# Density at a hard wall: the density-gradient model and the quantum Boltzmann gas

## Premises and conventions

Electrons occupy a film $0<z<L$ that is unbounded in the other two directions. Four premises define the system.

1. The electrons are independent and move in one parabolic band, with mass $m$ along $z$, mass $m_\parallel$ in the plane and degeneracy $g$.
2. The band is flat: its edge $E_c$ is constant inside the film.
3. The walls at $z=0$ and $z=L$ are hard, so that every envelope function vanishes on them.
4. The gas is in equilibrium at temperature $T$ and chemical potential $\mu$, and a state of energy $E$ has the Boltzmann occupation $\exp[(\mu-E)/k_BT]$.

The reference density $n_0$ is that of the unbounded gas at the same $T$ and $\mu$. Lengths are measured against

$$\lambda=\frac{\hbar}{\sqrt{2mk_BT}},\tag{1}$$

which is defined so that the kinetic energy of a wave number $k$ along $z$ is $\hbar^2k^2/2m=\lambda^2k^2\,k_BT$. A prime denotes $d/dz$. The *wall curvature* is $\kappa=n''(0)$, and the *half-space* is the limit $L\to\infty$ at fixed $z$, $T$ and $\mu$. The subscript Q marks the quantum Boltzmann gas, whose density is summed from the eigenstates, and the subscript DG marks the density-gradient model.

The density-gradient model replaces the sum over states by a functional of the density. Its grand potential per unit area is

$$\Omega[n]=\int_0^L\left\{k_BT\left[n\ln\frac{n}{n_0}-n\right]+Vn+\frac{\hbar^2}{8rm}\,\frac{n'^2}{n}\right\}dz .\tag{2}$$

The first term is the grand potential density of a classical ideal gas, which is stationary at $n=n_0$. The potential energy $V(z)$ is measured from $E_c$ and is zero under premise 2. The last term raises the cost of density variations, and its strength is set by a constant $r>0$, the parameter of the model. The equilibrium density makes $\Omega$ stationary. Premise 3 enters as the condition that $n=0$ on the walls, with $n>0$ between them.

## The quantum Boltzmann gas

The normalised eigenfunctions of the motion along $z$ and their energies above $E_c$ are

$$\psi_p(z)=\sqrt{\frac2L}\,\sin k_pz,\qquad k_p=\frac{\pi p}{L},\qquad E_p=\frac{\hbar^2k_p^2}{2m},\qquad p=1,2,\dots$$

Each is the bottom of a subband with the constant density of states $gm_\parallel/2\pi\hbar^2$ per unit area. Integrating the Boltzmann occupation over the in-plane energy gives the number of electrons per unit area in subband $p$,

$$N_p=A\,e^{-\lambda^2k_p^2},\qquad A=\frac{gm_\parallel k_BT}{2\pi\hbar^2}\,e^{(\mu-E_c)/k_BT}.$$

In the unbounded gas the states along $z$ are plane waves, and the same factor $A$ appears:

$$n_0=A\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,e^{-\lambda^2k^2}=\frac{A}{2\sqrt\pi\,\lambda}.\tag{3}$$

Equation (3) eliminates $A$, and with it $g$, $m_\parallel$ and $\mu$, in favour of $n_0$. The density in the film is $\sum_pN_p\psi_p^2$. We write $2\sin^2k_pz=1-\cos2k_pz$ and note that the summand is even in $p$ and vanishes at $p=0$. The sum over positive $p$ is therefore half the sum over all integers:

$$\frac{n_{\rm Q}(z)}{n_0}=\frac{\sqrt\pi\,\lambda}{L}\sum_{p=-\infty}^{\infty}e^{-\pi^2p^2\lambda^2/L^2}\left(1-\cos\frac{2\pi pz}{L}\right).\tag{4}$$

To bring this into a form suited to wide films, consider the periodic train of Gaussians

$$\Theta(z)=\sum_{j=-\infty}^{\infty}e^{-(z-jL)^2/\lambda^2}.$$

It is smooth, even and of period $L$, so it equals its Fourier series. In each Fourier coefficient the integrals of the separate Gaussians over one period join into a single integral over the whole line:

$$\frac1L\int_{-\infty}^{\infty}e^{-z^2/\lambda^2}\,e^{-2\pi ipz/L}\,dz=\frac{\sqrt\pi\,\lambda}{L}\,e^{-\pi^2p^2\lambda^2/L^2}.$$

These are the coefficients in (4). The cosine terms of (4) thus sum to $\Theta(z)$ and the constant terms to $\Theta(0)$, so that

$$n_{\rm Q}(z)=n_0\left[\Theta(0)-\Theta(z)\right].\tag{5}$$

Differentiating twice at $z=0$ gives the wall curvature of the film,

$$\kappa_{\rm Q}=\frac{2n_0}{\lambda^2}\sum_{j=-\infty}^{\infty}\left(1-\frac{2j^2L^2}{\lambda^2}\right)e^{-j^2L^2/\lambda^2}.\tag{6}$$

The integral of $\Theta$ over one period is $\sqrt\pi\,\lambda$, so the sheet density $N=\int_0^Ln\,dz$ is

$$N_{\rm Q}=n_0\left[L\,\Theta(0)-\sqrt\pi\,\lambda\right].\tag{7}$$

In the half-space all terms with $j\neq0$ vanish, and (5) and (6) become

$$n_{\rm Q}(z)=n_0\left[1-\exp\left(-\frac{2mk_BT\,z^2}{\hbar^2}\right)\right],\qquad \kappa_{\rm Q}=\frac{2n_0}{\lambda^2}=\frac{4mk_BT\,n_0}{\hbar^2}.\tag{8}$$

## The density-gradient profile

### Equation and first integral

Put $n=n_0u^2$ with $u\ge0$. Then $n'^2/n=4n_0u'^2$, and with (1) the functional (2) reads

$$\Omega=n_0k_BT\int_0^L\left[\frac{\lambda^2}{r}\,u'^2+F(u^2)-1+\frac{V}{k_BT}\,u^2\right]dz,\qquad F(y)=y\ln y-y+1 .\tag{9}$$

Since $dF/dy=\ln y$, the derivative of $F(u^2)$ with respect to $u$ is $2u\ln u^2$. The Euler–Lagrange equation of (9) is therefore

$$\frac{\lambda^2}{r}\,u''=u\ln u^2+\frac{V}{k_BT}\,u .\tag{10}$$

Dividing by $u$ and restoring $n$ gives the density-gradient equation,

$$k_BT\ln\frac{n}{n_0}+V-\frac{\hbar^2}{2rm}\,\frac{(\sqrt n)''}{\sqrt n}=0 .$$

Now set $V=0$ and multiply (10) by $2u'$. The left side becomes the derivative of $(\lambda^2/r)u'^2$ and the right side that of $F(u^2)$. Hence

$$\frac{\lambda^2}{r}\,u'^2=F(u^2)+C,\tag{11}$$

with a constant $C$.

The function $F$ falls monotonically from $F(0)=1$ to $F(1)=0$, and on this interval it obeys

$$\tfrac12(1-y)^2\le F(y)\le(1-y)^2 .\tag{12}$$

Both bounds follow from $\ln t\le t-1$. For the lower one, write $F(y)=\int_y^1(-\ln t)\,dt$ and replace $-\ln t$ by $1-t$. For the upper one, replace $y\ln y$ by $y(y-1)$ in the definition of $F$. Both inequalities are strict for $0<y<1$.

### One wall facing a flat region

In the half-space the boundary conditions are $u(0)=0$ and $u\to1$ as $z\to\infty$. Far from the wall $F(u^2)$ tends to zero, so by (11) $u'^2$ tends to $rC/\lambda^2$. A function with a finite limit cannot have a slope that tends to a nonzero value, and so $C=0$. At the wall $F=1$, and (11) fixes the slope there:

$$u'(0)=\frac{\sqrt r}{\lambda}.\tag{13}$$

The positive root is taken because $u>0$ inside. The slope cannot vanish while $u<1$, so $u$ rises monotonically and (11) can be integrated by separation of variables:

$$x\equiv\frac{\sqrt r\,z}{\lambda}=\int_0^{u}\frac{dt}{\sqrt{F(t^2)}} .\tag{14}$$

The profile is a single function of $x$, so a change of $r$ rescales its length and leaves its shape unchanged. By (12) the slope $du/dx=\sqrt{F(u^2)}$ lies between $(1-u^2)/\sqrt2$ and $1-u^2$. Inserting these two bounds into (14) gives

$$\tanh\frac{x}{\sqrt2}\le u\le\tanh x .\tag{15}$$

The solution therefore stays below 1 at every finite distance and tends to 1, as the boundary condition requires.

For small $u$, $du/dx=1+O(u^2\ln u)$, and so $u=x+O(x^3\ln x)$. Substituting this on the right of (10) gives $d^2u/dx^2=2x\ln x+O(x^3\ln^2x)$. Two integrations from the wall, starting with value 0 and slope 1, yield

$$u=x+\frac{x^3}{3}\left(\ln x-\frac56\right)+O(x^5\ln^2x).$$

Squaring gives the density near the wall,

$$\frac{n_{\rm DG}}{n_0}=x^2+\frac{x^4}{3}\left(\ln x^2-\frac53\right)+O(x^6\ln^2x).\tag{16}$$

## Comparison at the wall

The leading terms of (16) and of the expansion of (8) are

$$\boxed{\;n_{\rm DG}\simeq\frac{2r\,mk_BT}{\hbar^2}\,n_0z^2,\qquad n_{\rm Q}\simeq\frac{2mk_BT}{\hbar^2}\,n_0z^2\qquad(z\to0).\;}\tag{17}$$

The curvature of the model follows from $n''=2n_0(u'^2+uu'')$. By (10) the product $uu''$ is proportional to $u^2\ln u^2$, which vanishes at the wall. Thus $\kappa_{\rm DG}=2n_0u'(0)^2$, and (13) gives

$$\kappa_{\rm DG}=\frac{2rn_0}{\lambda^2}=r\,\kappa_{\rm Q}.\tag{18}$$

Under premises 1 to 4, at a wall facing a flat half-space, both densities vanish quadratically, and **their curvatures agree if and only if $r=1$**. The ratio of the curvatures contains neither the mass, the temperature nor $n_0$.

The choice $r=1$ does not make the profiles identical. The next term of (8) is $-n_0z^4/2\lambda^4$, whereas the next term of (16) contains $z^4\ln z$. The tails differ as well. From (15) and $\cosh x\le e^x$,

$$1-\frac{n_{\rm DG}}{n_0}\ge\frac{1}{\cosh^2x}\ge e^{-2\sqrt r\,z/\lambda},$$

and the last expression exceeds the quantum value $e^{-z^2/\lambda^2}$ when $z>2\sqrt r\,\lambda$. For every $r$, then, the model density lies below the quantum density beyond that distance. For $r>1$ it lies above it near the wall, by (17), so the two profiles cross.

## The density-gradient film of finite width

In a film, $u$ vanishes on both walls and has a maximum $u_c$ between them. There $u''\le0$, which by (10) requires $u_c\le1$. The value $u_c=1$ is excluded, because the solution of (10) that has $u=1$ and $u'=0$ at one point is the constant $u=1$. We may therefore write $u_c^2=e^{-a}$ with $a>0$.

At the maximum the slope vanishes, so $C=-F(e^{-a})$ in (11). Since $F$ is monotonic, the slope vanishes at no smaller value of $u$. The profile rises to $u_c$ and descends along its mirror image, which places the maximum at $z=L/2$.

Put $u=u_cv$. Using $\ln u^2=\ln v^2-a$, we find

$$F(u^2)-F(e^{-a})=e^{-a}\,W(v),\qquad W(v)=a(1-v^2)+F(v^2).$$

The factor $e^{-a}$ cancels from (11), which becomes $(\lambda^2/r)\,v'^2=W(v)$. On the rising half the profile is

$$\frac{\sqrt r\,z}{\lambda}=\int_0^{v}\frac{dt}{\sqrt{W(t)}},\qquad n_{\rm DG}=n_0e^{-a}v^2,\tag{19}$$

and the condition $v=1$ at the midplane determines $a$:

$$\frac{\sqrt r\,L}{2\lambda}=\int_0^1\frac{dv}{\sqrt{W(v)}} .\tag{20}$$

The integral decreases strictly with $a$ and tends to zero as $a\to\infty$. It diverges as $a\to0$, because $F(v^2)\le(1-v^2)^2$. Equation (20) therefore has one root for each $L$, and $a\to0$ as $L\to\infty$.

At the wall $W(0)=1+a$. The curvature $2n_0u'(0)^2$ and the sheet density, integrated with $dz=\lambda\,dv/\sqrt{rW}$ over both halves, are

$$\kappa_{\rm DG}=\frac{2rn_0}{\lambda^2}\,(1+a)\,e^{-a},\qquad N_{\rm DG}=\frac{2n_0\lambda}{\sqrt r}\,e^{-a}\int_0^1\frac{v^2\,dv}{\sqrt{W(v)}} .\tag{21}$$

Since $(1+a)e^{-a}=1-a^2/2+O(a^3)$, the second wall changes the curvature (18) at second order in the fractional depletion $1-e^{-a}$ of the midplane.

## The factor $r$ and the pressure on the wall

The pressure is $P=-\partial\Omega/\partial L$ at fixed $T$ and $\mu$. For the quantum Boltzmann gas $\Omega=-k_BT\sum_pN_p$, and $N_p$ depends on $L$ through the factor $e^{-E_p/k_BT}$. Hence $P=\sum_pN_p(-dE_p/dL)$. Each level has $E_p\propto L^{-2}$ and $\psi_p'(0)^2=2k_p^2/L$, so

$$-\frac{dE_p}{dL}=\frac{2E_p}{L}=\frac{\hbar^2}{2m}\,\psi_p'(0)^2 .$$

Because $\psi_p(0)=0$, the wall curvature is $\kappa_{\rm Q}=2\sum_pN_p\psi_p'(0)^2$. It follows that

$$P_{\rm Q}=\frac{\hbar^2}{4m}\,\kappa_{\rm Q}.\tag{22}$$

For the density-gradient model, move the wall from $L$ to $L+dL$ in (9). The profile is stationary, so the first-order change of $\Omega$ consists of two boundary terms, given here in units of $n_0k_BT$. The added interval contributes the integrand at the wall times $dL$, which is $(\lambda^2/r)u'^2\,dL$ because $F(0)=1$. The value of $u$ at the old wall changes by $-u'\,dL$. This change multiplies the derivative $2(\lambda^2/r)u'$ of the integrand with respect to $u'$ and contributes $-2(\lambda^2/r)u'^2\,dL$. Adding the two terms and using the symmetry of the film gives

$$P_{\rm DG}=n_0k_BT\,\frac{\lambda^2}{r}\,u'(0)^2=\frac{\hbar^2}{4rm}\,\kappa_{\rm DG}.\tag{23}$$

In the half-space, (8) and (18) turn both (22) and (23) into the ideal-gas pressure $n_0k_BT$. The model thus has the correct pressure for every $r$. Its coefficient linking pressure to curvature is $1/r$ times that of the Schrödinger equation, so it needs $r$ times the curvature to carry that pressure.

## Two other conditions on $r$

### The missing charge

The number of electrons per unit area that one wall removes from the half-space is $n_0\delta$, where

$$\delta=\int_0^\infty\left(1-\frac{n}{n_0}\right)dz .$$

For the quantum gas this is a Gaussian integral. For the model, (14) changes the variable of integration from $z$ to $u$. The results are

$$\delta_{\rm Q}=\frac{\sqrt\pi}{2}\,\lambda,\qquad \delta_{\rm DG}=\frac{J\lambda}{\sqrt r},\qquad J=\int_0^1\frac{(1-u^2)\,du}{\sqrt{F(u^2)}} .\tag{24}$$

They agree when $r$ takes the value

$$r_\delta=\frac{4J^2}{\pi}.\tag{25}$$

By (12) the integrand of $J$ lies between 1 and $\sqrt2$. Therefore $4/\pi<r_\delta<8/\pi$, which places $r_\delta$ strictly between 1 and 3. Quadrature gives $J=$ 1.187 and $r_\delta=$ 1.795.

### The response to a weak, slowly varying potential

For this comparison we remove the walls, apply $V=V_0\cos qz$ and work to first order in $V_0$. Inserting $u=1+\Delta n/2n_0$ into (10) and keeping the linear terms gives

$$\frac{\Delta n_{\rm DG}}{n_0}=-\frac{V}{k_BT}\,\frac{1}{1+\lambda^2q^2/2r}=-\frac{V}{k_BT}\left[1-\frac{\lambda^2q^2}{2r}+O(\lambda^4q^4)\right].\tag{26}$$

The quantum density is proportional to $\langle z|e^{-(H_0+V)/k_BT}|z\rangle$, where $H_0$ is the kinetic energy along $z$. For $s>0$ the free kernel is

$$K_s(z)=\langle z|e^{-sH_0/k_BT}|0\rangle=\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,e^{ikz-s\lambda^2k^2}=\frac{e^{-z^2/4s\lambda^2}}{\sqrt{4\pi s}\,\lambda}.$$

Duhamel's formula for the first-order change of an operator exponential gives

$$\frac{\Delta n_{\rm Q}}{n_0}=-\frac{1}{k_BT}\int_0^1ds\int_{-\infty}^{\infty}d\xi\;\frac{K_{1-s}(\xi)\,K_s(\xi)}{K_1(0)}\,V(z+\xi).$$

The weight multiplying $V$ is a normalised Gaussian in $\xi$ with variance $2\lambda^2s(1-s)$. Averaging the cosine over it multiplies the cosine by $e^{-\lambda^2q^2s(1-s)}$. With $\int_0^1s(1-s)\,ds=1/6$,

$$\frac{\Delta n_{\rm Q}}{n_0}=-\frac{V}{k_BT}\int_0^1e^{-\lambda^2q^2s(1-s)}\,ds=-\frac{V}{k_BT}\left[1-\frac{\lambda^2q^2}{6}+O(\lambda^4q^4)\right].\tag{27}$$

The $q^2$ terms of (26) and (27) agree for $r=3$. The wall curvature, the missing charge and the long-wavelength response thus require the three distinct values $1$, $r_\delta$ and $3$. No constant $r$ satisfies two of these conditions together.

The parameter $r$ is varied in the plot, which shows three ratios of the model to the quantum gas: $r$ for the half-space wall curvature, $\sqrt{r_\delta/r}$ for the missing charge and $3/r$ for the $q^2$ term of the response. None of them depends on the mass, the temperature or $n_0$. The curves pass through 1 at $r=1$, at $r=r_\delta=$ 1.795 and at $r=3$, respectively, so raising $r$ from 1 to match the missing charge or the response makes the wall curvature too large by the factor $r$.

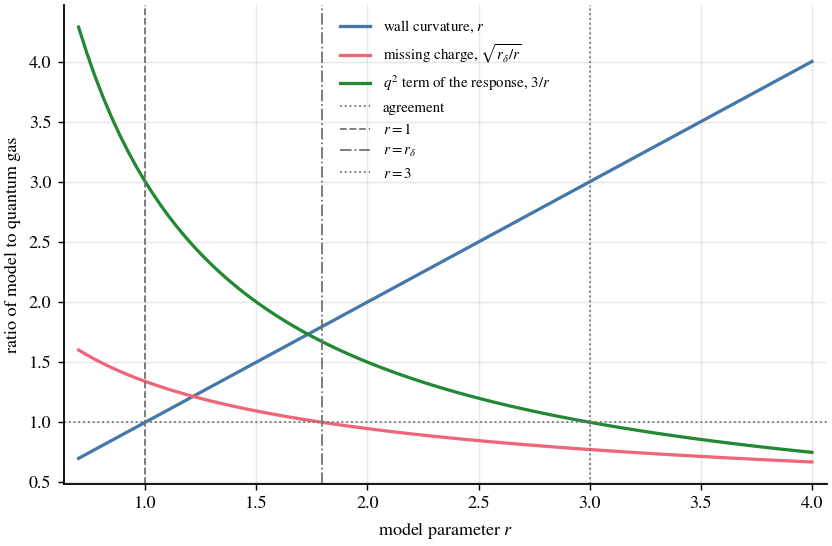

## Numerical illustration

Take a flat-band silicon film of thickness 20 nm at 300 K, with $n_0=$ 10¹⁶ cm⁻³. We model its conduction band by one isotropic valley with an assumed mass $m=m_\parallel=$ 0.3 $m_e$ and an assumed degeneracy $g=$ 2. The results below belong to this model. Equation (1) gives $\lambda=$ 2.22 nm, so that $L/\lambda=$ 9.02.

Two numbers measure how far these data meet premises 2 and 4. By (3), the factor $e^{(\mu-E_c)/k_BT}$, which bounds the occupation of every state, is 0.0024. If the film contains ionised donors of uniform density $n_0$, the walls leave a net charge density $q_e(n_0-n_{\rm Q})$, where $q_e$ is the elementary charge. The field vanishes at the midplane by symmetry, and two integrations of Poisson's equation give the potential difference between midplane and wall,

$$\Delta\phi=\frac{q_e}{\varepsilon_r\varepsilon_0}\int_0^{L/2}z\,(n_0-n_{\rm Q})\,dz .$$

With the compiled static dielectric constant of silicon, $\varepsilon_r=$ 11.7 (Ioffe Institute), the flat-band density (5) produces $\Delta\phi=$ 0.038 mV. This is a fraction 0.0015 of $k_BT/q_e$.

The quantum row of the table follows from (5) to (7). Each density-gradient row follows from solving (20) for $a$ and evaluating (19) and (21). The sample depth is $z_1=$ 1 nm.

| Description | $\kappa/n_0$ (nm⁻²) | $n(z_1)/n_0$ | $1-n(L/2)/n_0$ | $N$ (cm⁻²) |
|---|---|---|---|---|
| Quantum Boltzmann gas | 0.407 | 0.184 | 2.9 × 10⁻⁹ | 1.607 × 10¹⁰ |
| DG, $r=1$ | 0.407 | 0.161 | 0.0086 | 1.474 × 10¹⁰ |
| DG, $r=r_\delta$ | 0.731 | 0.256 | 9.9 × 10⁻⁴ | 1.607 × 10¹⁰ |
| DG, $r=3$ | 1.22 | 0.369 | 8.1 × 10⁻⁵ | 1.696 × 10¹⁰ |

In every row the midplane density is within one percent of $n_0$, so each wall faces a nearly flat region. The ratio $\kappa_{\rm DG}/r\kappa_{\rm Q}$ departs from its half-space value of 1 by 3.7 × 10⁻⁵ for $r=1$, and by less for the two larger values of $r$.

With $r=1$ the model reproduces the wall curvature to this accuracy. Its missing layer from (24) is 2.63 nm thick at each wall, against the quantum value of 1.96 nm, and its sheet density is too low by 8.3 %. With $r=r_\delta$ the sheet density agrees with the quantum value to better than one part in a thousand, while the wall curvature is too large by a factor of 1.79. With $r=3$ the missing layer shrinks to 1.52 nm, the sheet density is too high by 5.5 %, and the wall curvature is 3.00 times that of the quantum Boltzmann gas.